**Student:** A particle with enough energy crosses a step. What could set the size of any reflection?

**Lecturer:** Take a nonrelativistic particle of energy $E>0$ and constant mass $m$, with potential energy zero for $x<0$ and $V_0$ for $x>0$. Since $m$, $\hbar$ and $E$ have independent dimensions, there is one dimensionless group, $u=V_0/E$. Probabilities are functions of $u$.

**Student:** Then $\hbar$ drops out! Shouldn't reflection vanish as $\hbar\to0$?

**Lecturer:** A step of width $a$ would add a second group, $a\sqrt{2mE}/\hbar$. We set that to zero; $\hbar\to0$ at fixed $a$ sends it to infinity, a different limit.

For $u<1$, write $\psi=e^{ik_1x}+re^{-ik_1x}$ on the left and $te^{ik_2x}$ on the right, with

$$k_1=\frac{\sqrt{2mE}}{\hbar},\qquad k_2=\frac{\sqrt{2m(E-V_0)}}{\hbar}=k_1\sqrt{1-u}.$$

Continuity of $\psi$ and $\psi'$ gives $1+r=t$ and $k_1(1-r)=k_2t$, so $r=(k_1-k_2)/(k_1+k_2)$. The reflected and transmitted flux fractions are

$$R=\left(\frac{k_1-k_2}{k_1+k_2}\right)^2,\qquad T=\frac{k_2}{k_1}|t|^2=\frac{4k_1k_2}{(k_1+k_2)^2}=1-R.$$

**Student:** Surely going down is easier than going up.

**Lecturer:** Incidence from the right at the same total energy exchanges $k_1$ and $k_2$, leaving both fractions unchanged. For a weak step, $|u|\ll1$, expanding the root gives $r=u/4+u^2/8+\dots$, hence

$$R=\frac{u^2}{16}\left[1+u+O(u^2)\right].$$

At fixed incident energy, the step's sign first enters in the correction.

**Student:** But a deep drop must swallow everything.

**Lecturer:** Let $q$ be the smaller wavenumber divided by the larger. Then

$$T=\frac{4q}{(1+q)^2}=4q\left[1-2q+O(q^2)\right].$$

For a deep drop, $u\to-\infty$, we have $q=(1+|u|)^{-1/2}$ and

$$T=\frac{4}{\sqrt{|u|}}\left[1-\frac{2}{\sqrt{|u|}}+O(|u|^{-1})\right].$$

Transmission vanishes, as it does at threshold, $u\to1^-$, where $q=\sqrt{1-u}$. The crossover $R=T$ requires $q=3-2\sqrt2$, so $u=-16\pm12\sqrt2$: 0.971 for a rise and −33.0 for a drop.

**Student:** And beyond threshold?

**Lecturer:** For $u>1$, boundedness selects $k_2=i\kappa$, with $\kappa=\sqrt{2m(V_0-E)}/\hbar$. With $s=\kappa/k_1=\sqrt{u-1}$,

$$r=\frac{k_1-i\kappa}{k_1+i\kappa}=e^{-2i\arctan s},\qquad |r|=1.$$

The density falls as $e^{-2\kappa x}$, over a length $\ell=1/(2\kappa)$. For $s\ll1$, the phase is $-2s+2s^3/3+\dots$, and $\ell=1/(2k_1s)$ diverges as $s\to0$. For $s\gg1$, the phase is $-\pi+2/s+O(s^{-3})$. A hard wall at $x=d$ gives $r=-e^{2ik_1d}$, so to this order the step acts as a wall at $d=1/\kappa$. The phase crosses over at $u=2$, where $r=-i$.

The step size $|u|$ runs along the horizontal axis of the plot, which shows $R$ for a rise and for a drop on logarithmic scales. For weak steps both curves approach $u^2/16$, whatever the sign. The rise reaches $R=T$ at $|u|$ = 0.971 and reflects everything from $u=1$ on, while the drop reaches $R=T$ only at $|u|$ = 33.0 and then creeps toward total reflection.

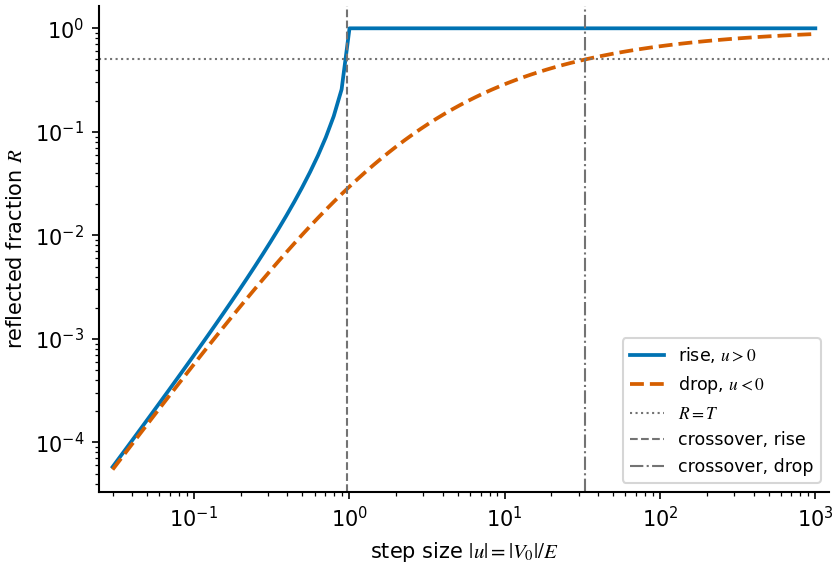

**Student:** Give me numbers for an electron entering aluminium.

**Lecturer:** Model the surface as an abrupt drop with an assumed inner potential of 15 eV, the free-electron mass and normal incidence; the results are the model's. At $E$ = 10 eV, $u$ = −1.5, $k_1$ = 1.62 Å⁻¹ and $k_2$ = 2.56 Å⁻¹. Thus $R$ = 0.0507 and $T$ = 0.949. Reflection dominates below 0.455 eV.

**Student:** Couldn't the expansions do that?

**Lecturer:** Here both two-term formulas give negative probabilities, so we need the closed form. At 300 eV, the weak-step formula gives $R$ = 1.484 × 10⁻⁴ against the full 1.488 × 10⁻⁴. At 0.1 eV, the deep-drop formula gives $T$ = 0.273 against 0.278.

**Student:** What about a Fermi-level electron trying to leave?

**Lecturer:** It meets a rise, with $V_0-E$ equal to the work function. The compiled Al(100) value, 4.31 eV (Tran, 2019), gives the model a decay length $\ell$ = 0.470 Å, independent of the assumed inner potential.